CRITICAL MISCUT BETWEEN PIT NUCLEATION AND STEP FLOW

1. Premises and conventions

A silicon facet in an alkaline etchant is modelled as a stack of atomic layers that dissolve by two processes: existing steps retreat, and pits open on the terraces between them. Five premises define the model.

P1. Layers. The layers have thickness h and lie parallel to the x–y plane. The surface is unbounded, has no overhangs, and its lateral coordinates are continuous. Its state at time t is the integer depth n(x, y, t), the number of layers removed below a fixed reference plane. A line across which n changes is a step.

P2. Step motion. Every step retreats into its own layer at speed v, normal to itself. The speed is independent of orientation, curvature and distance to other steps. Two holes in the same layer merge on contact.

P3. Nucleation. Pits open at random places and times, as a Poisson process of rate I per unit area of the x–y plane and unit time, independent of n. A new pit is one layer deep and has zero radius. Its rim is a step and obeys P2.

P4. Constant conditions. I and v are the same everywhere and at all times.

P5. Steady state. Over large distances and long times the depth follows a moving plane,

n ≈ q x + ω t,   (1)

with deviations that are a vanishing fraction of the distance and time spanned. The rate ω is fixed by q, I and v, however the surface was prepared.

Conventions. The miscut θ ≥ 0 is the angle between the mean surface and the layers. The depth increases towards +x. The net step density q counts steps of opposite sense with opposite signs, and L = 1/q is the nominal terrace width. The etch rate R is measured along the normal of the layers:

L = h/tan θ,   q = (tan θ)/h,   R = h ω.   (2)

The rate along the normal of the mean surface is R cos θ.

2. Step flow without pits

Set I = 0 and take straight steps at spacing L. By P2 all move towards −x at speed v. One step passes a fixed point in each interval L/v and lowers it by h. Hence ω = v q, and the step-flow rate is

Rₛ = h v/L = v tan θ.   (3)

It vanishes at zero miscut.

3. Scales set by nucleation

I has dimension 1/(length² × time) and v has dimension length/time. They define one length and one time:

ℓ = (v/I)^(1/3),   τ = ℓ/v = (I v²)^(−1/3).   (4)

Measure x and y in units of ℓ, and t in units of τ. The step speed becomes v τ/ℓ = 1 and the nucleation rate becomes I ℓ² τ = 1. The thickness h does not enter the rules for n. The one parameter left is the scaled step density q ℓ = ℓ/L, so

R = (h/τ) f(ℓ/L),   (5)

with a function f that contains no further parameter.

Meaning of the ratio: a step crosses a terrace in the time L/v. The mean number of pits born in that time on a patch of area L × L is

I L² (L/v) = (L/ℓ)³.   (6)

This number passes through 1 at L = ℓ, that is at tan θ = h (I/v)^(1/3). That fixes the scale of the crossover. Next the numerical factor is bounded, and f is derived in terms of it.

4. The etch rule in space and time

Write P = (x, y, t) for a point of space and time, and call a pit birth an event. Say that Q precedes P, written Q ≺ P, if a step starting at Q passes the position of P before the time of P. With Δ denoting the coordinate of P minus that of Q, the condition is

Δt > 0   and   v² Δt² − Δx² − Δy² > 0.   (7)

The points that precede P fill a cone, the past cone of P. Its section at a time s before P is a disc of area π v² s².

By P2, a hole in any layer spreads at speed v in all directions. A layer that is missing at Q is therefore missing at every P with Q ≺ P. By P3, an event removes one further layer at its own position. No other process removes material. Therefore

n(P) = max{ n(Q) : Q ≺ P } + δ(P),   (8)

where δ(P) = 1 if P is an event and 0 otherwise. The rule (8) has two ingredients: the relation ≺ and the set of events.

5. The facet without miscut

Put q = 0 and start from n = 0 at t = 0. Write c = f(0). By (5),

ω₀ = c/τ,   R₀ = h ω₀ = c h (I v²)^(1/3).   (9)

It remains to show that the pure number c is neither zero nor infinite.

Chains. A chain of length m below P is a sequence of events Q₁ ≺ Q₂ ≺ … ≺ Qₘ ≺ P. For a point P that is not itself an event, n(P) equals the length of the longest chain below P. Proof:

• If a chain of length m exists, (8) gives n(Q₁) ≥ 1, n(Q₂) ≥ 2 and so on, hence n(P) ≥ m.

• If n(P) = m ≥ 1, then P lies in a hole in layer m. That hole was opened by an event preceding P, at a place where the depth was m − 1. Repeating the argument down to layer 1 builds a chain of length m.

Any particular chain thus bounds c from below, and a count of all chains bounds it from above.

Lower bound

Go back from P to the latest event in its past cone, and let s be the time gap. The part of the cone within a time s of P has volume

∫₀ˢ π v² s′² ds′ = π v² s³/3.

By Poisson statistics, the probability that this part holds no event is exp(−π I v² s³/3). This is the probability that the gap exceeds s. Its integral is the mean gap:

⟨s⟩ = ∫₀^∞ exp(−π I v² s³/3) ds = Γ(4/3) (3/π)^(1/3) τ.

The integral follows from the substitution ξ = π I v² s³/3 and Γ(1/3)/3 = Γ(4/3).

Repeat the search from the event just found. Each search examines earlier times than all previous ones, so the gaps are independent and have the same distribution. By the law of large numbers, the chain collects t/⟨s⟩ events in a long time t. The longest chain is at least as long. Hence ω₀ ≥ 1/⟨s⟩, or

c ≥ c₋ = (π/3)^(1/3)/Γ(4/3).   (10)

Upper bound

Let Aₘ(t) be the mean number of chains of length m below a point at time t, with A₀ = 1. The last event of a chain lies at some time s before the point, anywhere in a disc of area π v² s². Below that event lies a chain of length m − 1, made of earlier and therefore independent events. So

Aₘ(t) = ∫₀ᵗ I π v² s² Aₘ₋₁(t − s) ds.

The beta integral gives

∫₀ᵗ s² (t − s)^(3m−3) ds = 2 (3m − 3)! t^(3m)/(3m)!.

Induction on m then yields

Aₘ(t) = (2π I v² t³)^m/(3m)!.   (11)

A depth n ≥ m requires at least one chain of length m. By Markov's inequality, Prob(n ≥ m) ≤ Aₘ. Insert (3m)! ≥ (3m/e)^(3m), with e the base of natural logarithms:

Prob(n ≥ m) ≤ (m*/m)^(3m),   m* = (e/3) (2π)^(1/3) t/τ.

The mean depth is the sum of Prob(n ≥ m) over m ≥ 1. Fix any η > 0 and split the sum at m = (1 + η) m*. The terms up to that point are each at most 1. The later terms are below (1 + η)^(−3m), a geometric tail whose sum tends to zero as t → ∞. Hence ω₀ ≤ (1 + η) m*/t for every η > 0, or

c ≤ c₊ = (e/3) (2π)^(1/3).   (12)

Together, (10) and (12) give

1.14 ≤ c ≤ 1.67.   (13)

6. The vicinal surface

A change of variables turns the flat facet into a vicinal one. Choose a parameter u with 0 ≤ u < v, put γ = (1 − u²/v²)^(−1/2), and define

x = γ (x′ + u t′),   y = y′,   t = γ (t′ + u x′/v²).   (14)

This is a Lorentz transformation with v as the invariant speed. Three of its properties are needed.

(a) It preserves the quadratic form in (7). The cross terms cancel on expansion:

v² Δt² − Δx² = γ² (1 − u²/v²) (v² Δt′² − Δx′²) = v² Δt′² − Δx′².

(b) It preserves the order of times inside a cone. If |Δx′| < v Δt′, then

Δt = γ (Δt′ + u Δx′/v²) ≥ γ (1 − u/v) Δt′ > 0.

The same holds for the inverse map, which has −u in place of u. With (a), the relation ≺ is the same in both sets of variables.

(c) It preserves volume. The Jacobian is γ² (1 − u²/v²) = 1, so dx dy dt = dx′ dy′ dt′. A Poisson process of rate I is therefore mapped onto a Poisson process of the same rate.

Take a history n(x, y, t) of the flat facet and define n′(x′, y′, t′) = n(x, y, t). By (a) and (b), n′ obeys the rule (8) with the same v. By (c), its events have the same statistics. So n′ is a history of the same etching model.

At late times n ≈ ω₀ t. Substitute t from (14):

n′ ≈ (γ ω₀ u/v²) x′ + γ ω₀ t′.

This has the form (1). It describes a steady vicinal surface with

q = γ ω₀ u/v²,   ω = γ ω₀.   (15)

As u runs from 0 to v, q runs from 0 to ∞, so every miscut is reached. By P5, the ω in (15) is the rate of any surface with that q. Eliminate u:

ω² − v² q² = γ² ω₀² (1 − u²/v²) = ω₀².   (16)

Multiply by h² and use (2), (3) and (9):

R = √(R₀² + v² tan²θ) = √(R₀² + Rₛ²).   (17)

The pit rate and the step-flow rate add in quadrature. In the notation of (5), f(ℓ/L) = √(c² + ℓ²/L²). Setting I = 0 returns (3), and setting θ = 0 returns (9).

7. The critical miscut

Define θ_c as the miscut at which the two terms in (17) are equal: v tan θ_c = R₀. With (9),

tan θ_c = c h (I/v)^(1/3) = c h/ℓ,   c₋ ≤ c ≤ c₊.   (18)

The corresponding terrace width is

L_c = h/tan θ_c = ℓ/c.   (19)

These results hold under P1–P5. The critical miscut depends on the kinetics through the ratio I/v. Multiplying both rates by a common factor changes R by that factor and leaves θ_c unchanged. Doubling tan θ_c takes an eightfold increase of I/v.

Put z = tan θ/tan θ_c = L_c/L. Then (17) reads

R = R₀ √(1 + z²) = Rₛ √(1 + 1/z²).   (20)

For I > 0 this is a smooth function of θ, so θ_c marks a crossover without a singularity. At θ_c the rate is √2 times either R₀ or Rₛ.

Above θ_c (z > 1, L < L_c), step flow supplies the larger term. The binomial series gives

R = v tan θ [1 + (c²/2) (L/ℓ)² − …].   (21)

Pits raise the rate by less than a fraction ε if 1 + 1/z² < (1 + ε)², that is if

L < L_c √(ε (2 + ε)).   (22)

Below θ_c (z < 1, L > L_c), pits supply the larger term:

R = R₀ [1 + z²/2 − …].   (23)

The rate levels off at R₀, and the miscut enters at second order.

Step length. Let σ be the total length of step per unit area, pit rims included. In a time dt the steps sweep a fraction σ v dt of the surface and remove one layer there. The birth of a pit removes no area. Hence ω = v σ, and (16) gives

σ = √(1/L² + 1/L_c²).   (24)

Nucleation thus maintains a step length 1/L_c per unit area on the flat facet. The critical miscut is the one that supplies the same amount by geometry.

8. Why the pit correction goes as I^(2/3)

The count (6) is linear in I, but the correction in (21) is proportional to (L/ℓ)², hence to I^(2/3). The cause is that a pit keeps acting after a step has reached it.

Take one pit, born a distance d < L ahead of a straight step. At age s it is a disc of radius v s, and the step has advanced by v s. They touch when v s = d/2. The far edge of the disc moves at the same speed as the step, so it stays a distance d ahead. The merged step carries a bulge of constant height d.

The straight part of the step lies at a distance |v s − d| from the centre of the disc. By Pythagoras, the half-width w of the bulge obeys

w² = (v s)² − (v s − d)² = 2 d v s − d².   (25)

The bulge contains a triangle of base 2w and height d. Its area is therefore at least w d, which grows without bound. A single pit has no finite extra area to contribute to a term linear in I.

The growth ends when neighbouring bulges overlap. For L ≪ ℓ, drop numerical factors and put d ~ L. Bulges are born at a rate I L per unit length of step and reach a width √(L v s). They overlap when

I L s √(L v s) ~ 1,   that is   s ~ ℓ²/(v L).

In each such interval the step gains a distance of order L. Its relative gain in speed is of order L/(v s) ~ (L/ℓ)², the power found in (21).

9. Which process controls the rate

Define the pit weight

p = R₀²/R² = 1/(1 + z²).   (26)

It falls from 1 at zero miscut, through 1/2 at θ_c, towards 0 for z ≫ 1. In (17), R₀² is proportional to I^(2/3) v^(4/3) and Rₛ² to v². Logarithmic differentiation at fixed θ gives

∂ ln R/∂ ln I = p/3,   ∂ ln R/∂ ln v = 1 − p/3.   (27)

Far above θ_c the rate is proportional to v and loses its dependence on I. Far below θ_c it goes as I^(1/3) v^(2/3). The step speed still enters there, because the material is removed by the moving rims of the pits.

Add the premise that I and v follow Arrhenius laws in the temperature T, with activation energies E_I and E_v. With k_B the Boltzmann constant, the chain rule and (27) give the apparent activation energy

E = −∂ ln R/∂(1/(k_B T)) = E_v + (p/3) (E_I − E_v).   (28)

It runs from (E_I + 2 E_v)/3 on the flat facet to E_v in step flow. By (18),

tan θ_c ∝ exp[−(E_I − E_v)/(3 k_B T)].

If E_I > E_v, heating raises the critical miscut and moves a surface of fixed θ towards the pit regime.

10. Numerical illustration

Take the vicinal surface of a kinetic Monte Carlo model, with terraces N = 100 atoms wide on a square lattice of spacing a. Each terrace atom is removed at a rate kₜ, and each vacancy so formed starts a pit. A step retreats by one atomic row at a mean rate kₛ. The model is assumed to obey P1–P5 with

I = kₜ/a²,   v = a kₛ,   L = N a.

Equations (4), (18) and (19) become

ℓ = a (kₛ/kₜ)^(1/3),

tan θ_c = c (h/a) (kₜ/kₛ)^(1/3),

N_c = L_c/a = (kₛ/kₜ)^(1/3)/c.

A terrace of N atoms is therefore critical at the rate ratio kₜ/kₛ = 1/(c N)³.

The assumed parameters are a = 0.4 nm, h = 0.3 nm, kₛ = 100 s⁻¹ and kₜ = 10⁻⁵ s⁻¹. All results below belong to this model system.

Quantities that do not involve c:

• Rate ratio: kₜ/kₛ = 1.0 × 10⁻⁷.
• Step speed: v = 40 nm/s.
• Nucleation rate: I = 6.25 × 10⁻⁵ nm⁻² s⁻¹.
• Nucleation length: ℓ = 86.2 nm, or 215 atoms.
• Nucleation time: τ = 2.15 s.
• Terrace width: L = 40 nm.
• Miscut: tan θ = 0.00750, so θ = 0.430°.
• Pits per L × L patch and step passage, from (6): 0.10.
• Step-flow rate, from (3): Rₛ = 0.300 nm/s.

The remaining quantities are monotonic in c, so their values at c₋ and c₊ enclose the model's value. Each pair is given in that order.

• Critical slope tan θ_c: 0.00396 and 0.00582.
• Critical miscut θ_c: 0.227° and 0.333°.
• Critical terrace width N_c: 189 and 129 atoms.
• Flat-facet rate R₀: 0.158 and 0.233 nm/s.
• Etch rate R, from (17): 0.339 and 0.380 nm/s.
• Pit weight p: 0.218 and 0.376.
• Critical ratio kₜ/kₛ for N = 100: 6.80 × 10⁻⁷ and 2.14 × 10⁻⁷.

For every c allowed by (13), θ exceeds θ_c. The 100-atom terraces lie on the step-flow side, yet pits raise the rate above Rₛ by between 13 % and 27 %. By (22) with c = c₊, terraces of at most 18 atoms keep this excess below the fraction ε = 0.01.

The etch rate R from (17) is plotted against tan θ for c₋ and c₊, with v = 40 nm/s, I = 6.25 × 10⁻⁵ nm⁻² s⁻¹ and h = 0.3 nm held fixed; the model's rate lies between the two curves. Each curve starts level at its R₀, bends smoothly through its critical slope and approaches the straight line Rₛ = v tan θ from above. The surface with 100-atom terraces, marked at tan θ = 0.00750, lies beyond both critical slopes but still within the bend.

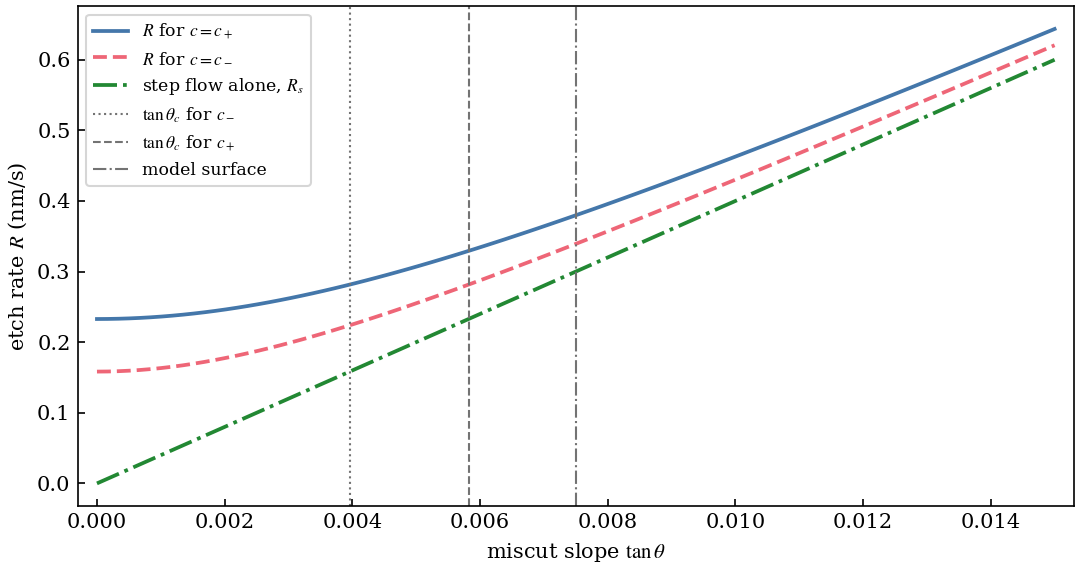

With the same rates, terraces ten times wider lie on the pit side for every allowed c. Their etch rate is between 5.4 and 7.8 times the step-flow value for that width, and it exceeds the flat-facet rate R₀ by between 0.83 % and 1.8 %.